\section*{Stuhrmann analysis of contrast variation}

In a contrast-variation series the same particles are measured in solvents of different scattering length density. We derive how the forward intensity and the radius of gyration depend on that density, and how this dependence separates the outer shape of a particle from its internal structure.

\subsection*{Premises and conventions}

The scattering length density $\rho(\mathbf r)$ is the coherent nuclear scattering length per volume for neutrons, and the electron density times the classical electron radius for X-rays. The scattering vector $\mathbf q$ has magnitude $q=(4\pi/\lambda)\sin\theta$, for wavelength $\lambda$ and scattering angle $2\theta$. The intensity $I(q)$ is the coherent differential cross section per sample volume, and $I(0)$ means its limit for $q\to0$. The results hold under four premises.

\begin{enumerate}
\item Scattering is elastic and is treated in the first Born approximation, with a real density $\rho$. There is no magnetic scattering, and the incoherent background has been subtracted.
\item The particles are identical, of finite size and randomly oriented, with number density $n$. Their positions are independent and uniformly distributed over a sample taken as infinite (the dilute limit).
\item The solvent has a uniform density $\rho_s$ up to the particle surface.
\item The region $V$ occupied by a particle, whose volume we also call $V$, and the density $\rho(\mathbf r)$ inside it do not change with the solvent. Solvent does not enter the particle, and the particle exchanges no hydrogen with it.
\end{enumerate}

The origin is placed at the centroid of the particle's volume, so that
\begin{equation}\label{eq:origin}
\int_V \mathbf r\,\mathrm d^3r=0 .
\end{equation}

\subsection*{Step 1: the intensity as a sum over pairs of points}

By premise 3 the density of the sample is the constant $\rho_s$ plus, inside each particle, the excess $g(\mathbf r)=\rho(\mathbf r)-\rho_s$. The Fourier transform of a constant vanishes for $\mathbf q\neq0$, so by premise 1 each particle scatters with the amplitude
\begin{equation}\label{eq:amp}
A(\mathbf q)=\int_V g(\mathbf r)\,e^{i\mathbf q\cdot\mathbf r}\,\mathrm d^3r .
\end{equation}
The interference term of two particles at $\mathbf R_j$ and $\mathbf R_k$ carries the factor $e^{i\mathbf q\cdot(\mathbf R_j-\mathbf R_k)}$, which averages to zero by premise 2. Hence $I(q)=n\langle|A|^2\rangle$, where the brackets denote the average over orientations.

For a vector $\mathbf s$ fixed in the particle, the cosine $\mu$ of its angle with $\mathbf q$ is uniformly distributed, so
\begin{equation}\label{eq:avg}
\langle e^{i\mathbf q\cdot\mathbf s}\rangle=\frac12\int_{-1}^{1}e^{iqs\mu}\,\mathrm d\mu=\frac{\sin qs}{qs}.
\end{equation}
Writing $|A|^2$ as a double integral and applying \eqref{eq:avg} with $\mathbf s=\mathbf r-\mathbf r'$ gives the Debye formula,
\begin{equation}\label{eq:debye}
I(q)=n\int_V\!\int_V g(\mathbf r)\,g(\mathbf r')\,\frac{\sin qs}{qs}\,\mathrm d^3r\,\mathrm d^3r' .
\end{equation}

\subsection*{Step 2: expansion at small $q$}

Taylor's theorem gives $|\cos y-1+y^2/2|\le y^4/24$. Inserting this in $\sin z/z=\int_0^1\cos(zt)\,\mathrm dt$ yields
\begin{equation}\label{eq:sinc}
\left|\frac{\sin z}{z}-1+\frac{z^2}{6}\right|\le\frac{z^4}{120}.
\end{equation}
Define the moments of the excess density,
\begin{equation}\label{eq:moments}
M_0=\int_V g\,\mathrm d^3r,\qquad
\mathbf M_1=\int_V \mathbf r\,g\,\mathrm d^3r,\qquad
M_2=\int_V r^2 g\,\mathrm d^3r .
\end{equation}
The constant term of $\sin qs/qs$ contributes $nM_0^2$ to \eqref{eq:debye}. In the quadratic term $s^2=r^2+r'^2-2\,\mathbf r\cdot\mathbf r'$, and each of the three parts factorises:
\begin{equation}
\int_V\!\int_V g(\mathbf r)\,g(\mathbf r')\,s^2\,\mathrm d^3r\,\mathrm d^3r'=2M_0M_2-2|\mathbf M_1|^2 .
\end{equation}
Therefore
\begin{equation}\label{eq:expansion}
I(q)=n\left[M_0^2-\frac{q^2}{3}\left(M_0M_2-|\mathbf M_1|^2\right)\right]+\varepsilon(q).
\end{equation}
If $L$ is the largest distance within the particle and $G=\int_V|g|\,\mathrm d^3r$, then \eqref{eq:sinc} bounds the remainder by $|\varepsilon|\le nG^2(qL)^4/120$.

For $M_0\neq0$ the radius of gyration is defined by the Guinier expansion $I(q)=I(0)\,[1-q^2R_g^2/3+O(q^4)]$. Comparison with \eqref{eq:expansion} gives
\begin{equation}\label{eq:guinier}
I(0)=nM_0^2,\qquad R_g^2=\frac{M_2}{M_0}-\frac{|\mathbf M_1|^2}{M_0^2}.
\end{equation}

\subsection*{Step 3: separating contrast from internal structure}

Introduce the mean density $\bar\rho$, the mean contrast $\Delta\rho$ and the internal fluctuation $\rho_F$:
\begin{equation}\label{eq:split}
\bar\rho=\frac1V\int_V\rho\,\mathrm d^3r,\qquad
\Delta\rho=\bar\rho-\rho_s,\qquad
\rho_F(\mathbf r)=\rho(\mathbf r)-\bar\rho .
\end{equation}
Then $g=\Delta\rho+\rho_F$, and $\rho_F$ integrates to zero over $V$. By premise 4 the following quantities are independent of the solvent:
\begin{equation}\label{eq:coefficients}
\begin{aligned}
R_c^2&=\frac1V\int_V r^2\,\mathrm d^3r, &
\alpha&=\frac1V\int_V r^2\rho_F\,\mathrm d^3r,\\
\mathbf p&=\frac1V\int_V \mathbf r\,\rho_F\,\mathrm d^3r, &
\beta&=|\mathbf p|^2 .
\end{aligned}
\end{equation}
Here $R_c$ is the radius of gyration of a homogeneous body of the same shape. Since $\rho$ is an inverse area, $\alpha$ is dimensionless and $\beta$ is an inverse area.

Insert $g=\Delta\rho+\rho_F$ in \eqref{eq:moments}. The fluctuation drops out of $M_0$ because its integral is zero, and the contrast drops out of $\mathbf M_1$ by \eqref{eq:origin}:
\begin{equation}\label{eq:msplit}
M_0=V\Delta\rho,\qquad
\mathbf M_1=V\mathbf p,\qquad
M_2=V\left(R_c^2\,\Delta\rho+\alpha\right).
\end{equation}

\subsection*{Step 4: the two contrast laws}

Equations \eqref{eq:guinier} and \eqref{eq:msplit} give $I(0)=nV^2(\Delta\rho)^2$. Its square root, taken with the sign of the contrast, is linear in the solvent density:
\begin{equation}\label{eq:forward}
\operatorname{sgn}(\Delta\rho)\,\sqrt{I(0)}=\sqrt n\,V\,(\bar\rho-\rho_s).
\end{equation}
The line crosses zero at the match point $\rho_s=\bar\rho$, which determines $\bar\rho$. Its squared slope is $nV^2=\phi V$, which determines $V$ when the particle volume fraction $\phi=nV$ is known.

The same equations give, for $\Delta\rho\neq0$, the Stuhrmann relation
\begin{equation}\label{eq:stuhrmann}
\boxed{\,R_g^2=R_c^2+\frac{\alpha}{\Delta\rho}-\frac{\beta}{(\Delta\rho)^2}\,}
\end{equation}
The Stuhrmann plot of $R_g^2$ against $1/\Delta\rho$ is thus a parabola opening downwards, or a straight line if $\beta=0$. Three distinct nonzero contrasts fix its three coefficients.

\subsection*{What the coefficients mean}

The intercept $R_c^2$ is the limit of infinite contrast and describes the shape. The slope $\alpha$ at the intercept is, by \eqref{eq:coefficients}, the covariance of $r^2$ and $\rho$ over the particle volume. It is positive when the higher density lies on average farther from the centroid, and negative when it lies nearer.

The centre of the excess density lies at $\mathbf M_1/M_0=\mathbf p/\Delta\rho$, so the last term of \eqref{eq:stuhrmann} subtracts the squared distance of this centre from the centroid. If the particle has a centre of inversion, that point is the centroid and $\rho_F(-\mathbf r)=\rho_F(\mathbf r)$. The integrand of $\mathbf p$ is then odd, and $\beta=0$. Under our premises a nonzero $\beta$ therefore rules out a centre of inversion.

Equation \eqref{eq:guinier} makes $R_g^2$ a variance of position with weight $g/M_0$. Where $g$ takes both signs, $R_g^2$ can be negative, and the intensity then rises from $q=0$. At the match point $R_g^2$ is undefined, but \eqref{eq:expansion} still applies and gives
\begin{equation}
I(q)=\tfrac13\,nV^2\beta\,q^2+O(q^4)\qquad(\Delta\rho=0).
\end{equation}

\subsection*{A sphere with a displaced core}

Take a sphere of radius $b$ containing a spherical core of radius $a$, whose centre lies at $\mathbf d$ with $d\le b-a$. The core has density $\rho_1$ and the shell $\rho_2\neq\rho_1$. With $f=a^3/b^3$ and $\kappa=f(\rho_1-\rho_2)$,
\begin{equation}
\bar\rho=\rho_2+\kappa,\qquad \rho_F=(\rho_1-\rho_2)(\chi-f),
\end{equation}
where $\chi$ is 1 in the core and 0 elsewhere. Over the whole sphere $\mathbf r$ has mean zero and $r^2$ has mean $(3/b^3)\int_0^b r^4\,\mathrm dr=3b^2/5$. In the core write $\mathbf r=\mathbf d+\mathbf r''$. Terms linear in $\mathbf r''$ average to zero, so the means there are $\mathbf d$ and $d^2+3a^2/5$. Equation \eqref{eq:coefficients} becomes
\begin{equation}\label{eq:coreshell}
R_c^2=\tfrac35b^2,\qquad
\alpha=\kappa\left[d^2-\tfrac35(b^2-a^2)\right],\qquad
\beta=\kappa^2d^2 .
\end{equation}
If $\rho_2$ is known, the match point gives $\kappa=\bar\rho-\rho_2$, and these relations can be inverted:
\begin{equation}\label{eq:invert}
b^2=\tfrac53R_c^2,\qquad
d=\frac{\sqrt\beta}{|\kappa|},\qquad
a^2=b^2+\frac53\left(\frac{\alpha}{\kappa}-d^2\right).
\end{equation}

The full scattering curve follows from \eqref{eq:amp}. The excess density is $w=\rho_2-\rho_s$ over the whole sphere plus $\rho_1-\rho_2$ over the core. By \eqref{eq:avg}, a uniform sphere of radius $b$ has the normalised amplitude $(3/b^3)\int_0^b r^2\,(\sin qr/qr)\,\mathrm dr=\Phi(qb)$, with $\Phi(z)=3(\sin z-z\cos z)/z^3$. Thus $A=V[w\,\Phi(qb)+\kappa\,\Phi(qa)\,e^{i\mathbf q\cdot\mathbf d}]$, and averaging $|A|^2$ gives
\begin{equation}\label{eq:full}
I(q)=nV^2\left[\kappa^2\Phi(qa)^2+w^2\Phi(qb)^2+2\kappa w\,\Phi(qa)\,\Phi(qb)\,\frac{\sin qd}{qd}\right].
\end{equation}
Expanding with $\Phi(z)=1-z^2/10+O(z^4)$ and $w=\Delta\rho-\kappa$ reproduces \eqref{eq:stuhrmann} with the coefficients \eqref{eq:coreshell}.

\subsection*{Numerical illustration: a model magnetite core in a silica shell}

Consider neutron scattering from a model of magnetite--silica particles in H$_2$O--D$_2$O that obeys premises 1 to 4. Its densities and dimensions are assumed round values, so the results belong to the model. We assume $\rho_1=7.0 \times 10^{-4}\,\mathrm{nm^{-2}}$ for the core and $\rho_2=3.5 \times 10^{-4}\,\mathrm{nm^{-2}}$ for the shell, with $a=10\,\mathrm{nm}$, $b=20\,\mathrm{nm}$ and $d=5\,\mathrm{nm}$. For a D$_2$O volume fraction $x$ we assume $\rho_s=(1-x)\rho_H+x\rho_D$, with $\rho_H=-6 \times 10^{-5}\,\mathrm{nm^{-2}}$ and $\rho_D=6.4 \times 10^{-4}\,\mathrm{nm^{-2}}$. The particle volume fraction is $\phi=0.001$.

The mean density is $\bar\rho=3.94 \times 10^{-4}\,\mathrm{nm^{-2}}$, which is matched at $x=(\bar\rho-\rho_H)/(\rho_D-\rho_H)=0.648$. Equation \eqref{eq:coreshell} gives
\begin{equation}
R_c^2=240\,\mathrm{nm^2},\qquad
\alpha=-0.00678,\qquad
\beta=4.79 \times 10^{-8}\,\mathrm{nm^{-2}} .
\end{equation}
The negative $\alpha$ reflects the higher density of the core. The table lists $I(0)$ from \eqref{eq:forward} and $R_g^2$ from \eqref{eq:stuhrmann}. Its last column is the Guinier estimate $R_q^2=-(3/q^2)\ln[I(q)/I(0)]$, taken from the full curve \eqref{eq:full} at $q=0.01\,\mathrm{nm^{-1}}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$x$ & $\Delta\rho$ (nm$^{-2}$) & $I(0)$ (cm$^{-1}$) & $R_g^2$ (nm$^2$) & $R_q^2$ (nm$^2$)\\
\hline
$0$ & $4.54 \times 10^{-4}$ & $69.0$ & $224.82$ & $224.93$\\
$0.5$ & $1.04 \times 10^{-4}$ & $3.61$ & $170.19$ & $170.21$\\
$0.6$ & $3.38 \times 10^{-5}$ & $0.382$ & $-2.94$ & $-2.81$\\
$0.7$ & $-3.63 \times 10^{-5}$ & $0.440$ & $390.65$ & $391.07$\\
$1$ & $-2.46 \times 10^{-4}$ & $20.3$ & $266.75$ & $266.95$\\
\hline
\end{tabular}
\end{center}

The largest difference between the last two columns is $0.41\,\mathrm{nm^2}$. At $x=0.6$ the solvent density lies between those of shell and core, so $g$ takes both signs, and $R_g^2$ is negative.

Compared with the parabola \eqref{eq:stuhrmann} in a plot against $1/\Delta\rho$, the five Guinier estimates $R_q^2$ show no visible deviation for the model with $a=10\,\mathrm{nm}$, $b=20\,\mathrm{nm}$ and $d=5\,\mathrm{nm}$. The same core placed at the centre ($d=0$) has $\beta=0$ and gives the straight line, so the curvature reveals the displacement. Both curves pass through $R_c^2=240\,\mathrm{nm^2}$ at $1/\Delta\rho=0$, because the outer shape is the same.

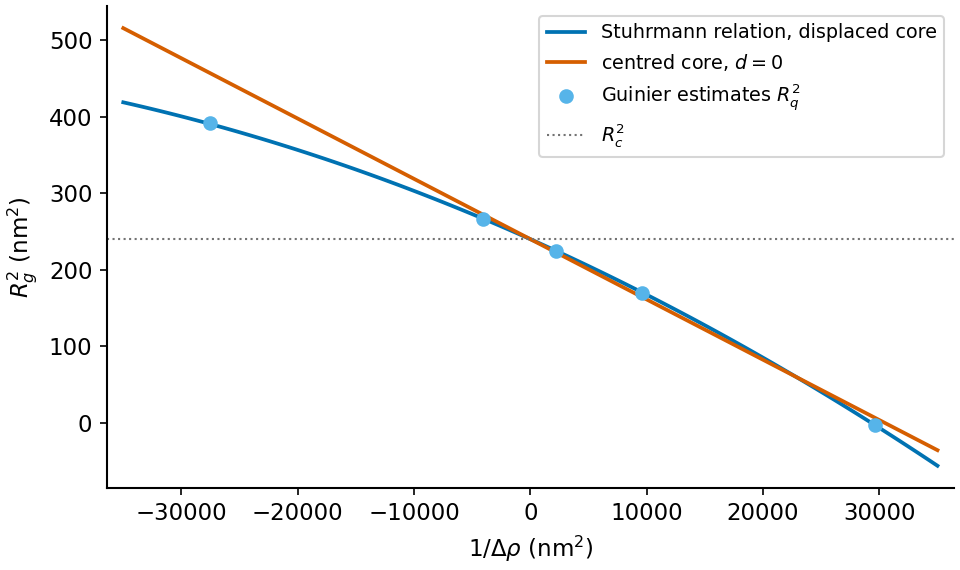

Now treat the values of $R_q^2$ at $x=0$, $0.5$ and $1$ as data. The parabola in $1/\Delta\rho$ through these three points has $R_c^2=240.1\,\mathrm{nm^2}$, $\alpha=-0.00680$ and $\beta=4.77 \times 10^{-8}\,\mathrm{nm^{-2}}$. With the match point and the shell density, \eqref{eq:invert} returns an outer radius $b=20.01\,\mathrm{nm}$, a core radius $a=9.99\,\mathrm{nm}$ and a core displacement $d=4.99\,\mathrm{nm}$, each within one percent of the value put into the model.